## Inverse-mass tensor of a monoclinic conduction band

Consider a model (AlGa)₂O₃ alloy whose averaged periodic potential has point group $C_{2h}$, with the twofold axis along $b$. Spin–orbit coupling is left out. The conduction minimum is assumed to be a nondegenerate $A_g$ state $\psi_0$ at Γ. The angle between the lattice vectors $a$ and $c$ is $\beta$, assumed to be 104°.

The eigenfunctions at Γ can be chosen real, so that $\langle 0|\mathbf p|n\rangle=-i\hbar\boldsymbol\kappa_n$ with the real vector $\boldsymbol\kappa_n=\int\psi_0\nabla\psi_n\,d^3r$, taken over a unit cell in which the functions are normalized. Inversion removes the term linear in $\mathbf k$. Second-order perturbation theory then gives

$$E(\mathbf k)=E_0+\frac{\hbar^2}{2m_0}\sum_{ij}w_{ij}k_ik_j,\qquad w_{ij}=\delta_{ij}+\frac{2\hbar^2}{m_0}\sum_n\frac{\kappa_{n,i}\,\kappa_{n,j}}{E_0-E_n},$$

where $i,j$ are Cartesian indices, $m_0$ is the free-electron mass and $w$ is the inverse mass in units of $1/m_0$.

All three derivatives are odd under inversion. Under the twofold rotation about $y\parallel b$, $\partial_y$ is even while $\partial_x$ and $\partial_z$ are odd. Hence $A_u$ states contribute through $\kappa_y$ alone, and $B_u$ states through $\kappa_x$ and $\kappa_z$. No state has both kinds, so $w_{xy}=w_{yz}=0$. Four components remain: $w_{yy}$ from $A_u$ states, and $w_{xx}$, $w_{zz}$, $w_{xz}$ from $B_u$ states.

The model keeps three coupled states. Their energies and their projections $\kappa_a=\hat a\cdot\boldsymbol\kappa$, $\kappa_b=\hat b\cdot\boldsymbol\kappa$ and $\kappa_c=\hat c\cdot\boldsymbol\kappa$ on unit vectors along the lattice axes are assumed:

| State | $E_0-E_n$ (eV) | $\kappa_a$ (Å⁻¹) | $\kappa_b$ (Å⁻¹) | $\kappa_c$ (Å⁻¹) |
|---|---|---|---|---|
| $B_u$, first | 5.0 | 0.95 | 0 | 0.10 |
| $B_u$, second | 6.0 | −0.30 | 0 | 0.90 |
| $A_u$ | 6.0 | 0 | 1.00 | 0 |

The task is to find the in-plane principal axes and the density-of-states mass.

### A wrong attempt

**This attempt is wrong: it treats $a$ and $c$ as orthogonal axes.**

Define the coupling sums

$$K_{uv}=\frac{2\hbar^2}{m_0}\sum_{n\in B_u}\frac{\kappa_{n,u}\kappa_{n,v}}{E_0-E_n},\qquad u,v\in\{a,c\}.$$

Their values are $K_{aa}=$ 2.98, $K_{cc}=$ 2.09 and $K_{ac}=$ −0.396. Put $x$ along $a$ and $z$ along $c$, so that

$$\kappa_x=\kappa_a,\qquad \kappa_z=\kappa_c. \qquad\text{(wrong)}$$

The tensor, with primes marking the faulty values, becomes

$$w'_{xx}=1+K_{aa},\qquad w'_{zz}=1+K_{cc},\qquad w'_{xz}=K_{ac}.$$

From $\tan2\varphi'=2w'_{xz}/(w'_{xx}-w'_{zz})$ the light-mass axis lies at −20.8°, counted from $a$ towards $c$. With $w_{yy}=$ 3.54, the density-of-states mass comes out as 0.2856 $m_0$.

### The symptom

Take the direction that bisects the angle between $a$ and $c$. Its unit vector is $\hat n=(\hat a+\hat c)/\sqrt{2+2\cos\beta}$, so $\hat n\cdot\boldsymbol\kappa=(\kappa_a+\kappa_c)/\sqrt{2+2\cos\beta}$. The second-order sum along $\hat n$ follows without a coordinate frame:

$$w(\hat n)=1+\frac{K_{aa}+K_{cc}+2K_{ac}}{2(1+\cos\beta)}.$$

This equals 3.82. The faulty tensor, evaluated at 45° between its axes, gives

$$\tfrac12(w'_{xx}+w'_{zz}+2w'_{xz})=1+\tfrac12(K_{aa}+K_{cc}+2K_{ac}),$$

which equals 3.14. One band cannot have two curvatures along one direction.

### The faulty line

The fault is $\kappa_x=\kappa_a,\ \kappa_z=\kappa_c$. Projections on two oblique unit vectors are not Cartesian components, whereas the term $\delta_{ij}$ and the formula for the angle require an orthonormal frame.

### The mended derivation

Choose $\hat z\parallel c$, $\hat y\parallel b$ and $\hat x\parallel a^*$. The reciprocal vector $a^*$ is perpendicular to $b$ and $c$, so this frame is orthonormal. In it $\hat a=\sin\beta\,\hat x+\cos\beta\,\hat z$, and therefore

$$\kappa_a=\kappa_x\sin\beta+\kappa_z\cos\beta,\qquad \kappa_c=\kappa_z.$$

Solving for the Cartesian components gives

$$\kappa_x=\frac{\kappa_a-\kappa_c\cos\beta}{\sin\beta},\qquad \kappa_z=\kappa_c.$$

Insertion into $w_{ij}$ yields

$$w_{xx}=1+\frac{K_{aa}-2K_{ac}\cos\beta+K_{cc}\cos^2\beta}{\sin^2\beta},$$

$$w_{xz}=\frac{K_{ac}-K_{cc}\cos\beta}{\sin\beta},\qquad w_{zz}=1+K_{cc}.$$

Along a direction at angle $\varphi$ from $a^*$ towards $c$, the inverse mass is

$$w(\varphi)=\frac{w_{xx}+w_{zz}}2+\frac{w_{xx}-w_{zz}}2\cos2\varphi+w_{xz}\sin2\varphi.$$

Setting its derivative to zero gives the principal axes and the principal values:

$$\tan2\varphi=\frac{2w_{xz}}{w_{xx}-w_{zz}},\qquad w_\pm=\frac{w_{xx}+w_{zz}}2\pm\sqrt{\left(\frac{w_{xx}-w_{zz}}2\right)^2+w_{xz}^2}.$$

Here $w_{xx}>w_{zz}$, so the solution with $|\varphi|<45^\circ$ is the axis of $w_+$, the light mass. It lies at 6.31° from $a^*$. Since $a$ itself lies at $90^\circ-\beta$ in this frame, the angle counted from $a$ is $\varphi+\beta-90^\circ$.

The energy surface is an ellipsoid with volume proportional to $(w_{yy}w_+w_-)^{-1/2}$. For an isotropic mass $m$ the same volume is proportional to $(m/m_0)^{3/2}$. Equating the two, with $w_+w_-=w_{xx}w_{zz}-w_{xz}^2$, gives

$$\frac{m_{\rm dos}}{m_0}=\left[w_{yy}\left(w_{xx}w_{zz}-w_{xz}^2\right)\right]^{-1/3}.$$

### The size of the error

| Quantity | Faulty | Correct |
|---|---|---|
| $w_{xx}$ | 3.98 | 4.09 |
| $w_{zz}$ | 3.09 | 3.09 |
| $w_{xz}$ | −0.396 | 0.112 |
| Light-mass axis, from $a$ towards $c$ (°) | −20.8 | 20.3 |
| Light in-plane mass ($m_0$) | 0.242 | 0.244 |
| Heavy in-plane mass ($m_0$) | 0.340 | 0.325 |
| $m_{\rm dos}$ ($m_0$) | 0.2856 | 0.2818 |

The slip turns the light-mass axis by 41.1° and puts it on the wrong side of $a$. It raises the heavy in-plane mass by 4.7% and the density-of-states mass by 1.3%. These are results of the model with its assumed parameters.

How does the slip change the inverse mass along the directions between $a$ and $c$? The plot shows both versions against the angle from $a$ towards $c$, with $\beta=$ 104° and the assumed energies and projections held fixed; the faulty version takes this angle as the one between its supposedly orthogonal axes. The curves agree at $a$, but from there towards $c$ the correct one rises to its maximum at 20.3°, while the faulty one falls, having peaked at −20.8°.

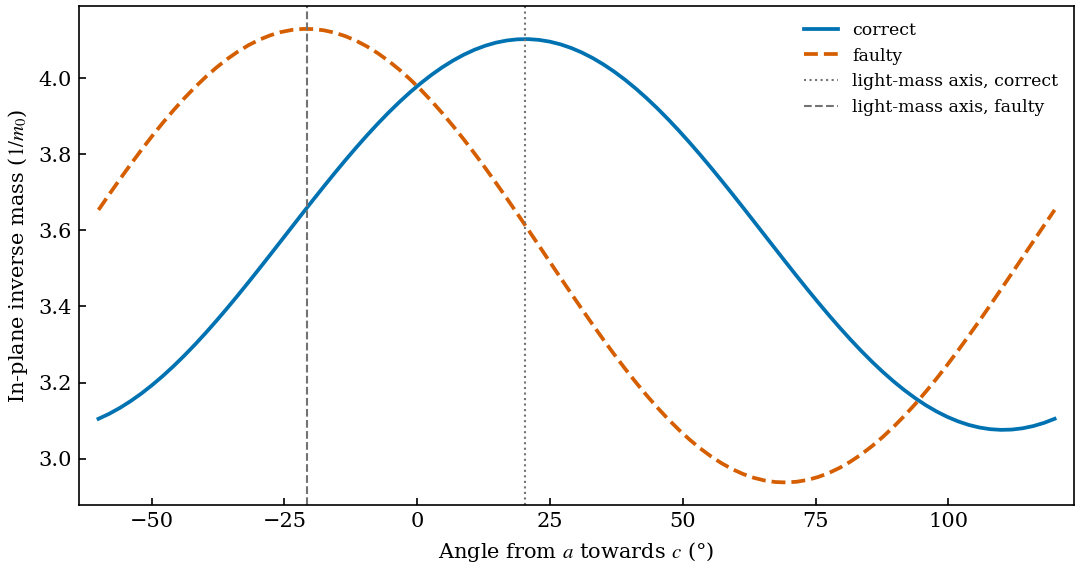

The inverse masses along $a$ and along $c$ are $1+K_{aa}$ and $1+K_{cc}$ in both versions, so a check along these two axes does not reveal the slip. The determinant does change. With $X=K_{aa}+K_{cc}+K_{aa}K_{cc}-K_{ac}^2$,

$$(w_{xx}w_{zz}-w_{xz}^2)-(w'_{xx}w'_{zz}-w'^2_{xz})=\frac{\cos\beta\,(X\cos\beta-2K_{ac})}{\sin^2\beta},$$

which vanishes at $\beta=90^\circ$, where $a$ and $a^*$ are parallel.

### Other symmetries

If inversion is the one symmetry left besides the identity, every odd state may have all three components of $\boldsymbol\kappa$, and symmetry permits six independent components $w_{ij}$. In a tetragonal crystal with a fourfold axis along $z$, a nondegenerate band at Γ is unchanged under $(k_x,k_y,k_z)\to(-k_y,k_x,k_z)$. This forces $w_{xx}=w_{yy}$ and $w_{xy}=w_{xz}=w_{yz}=0$, leaving the two components $w_{xx}$ and $w_{zz}$.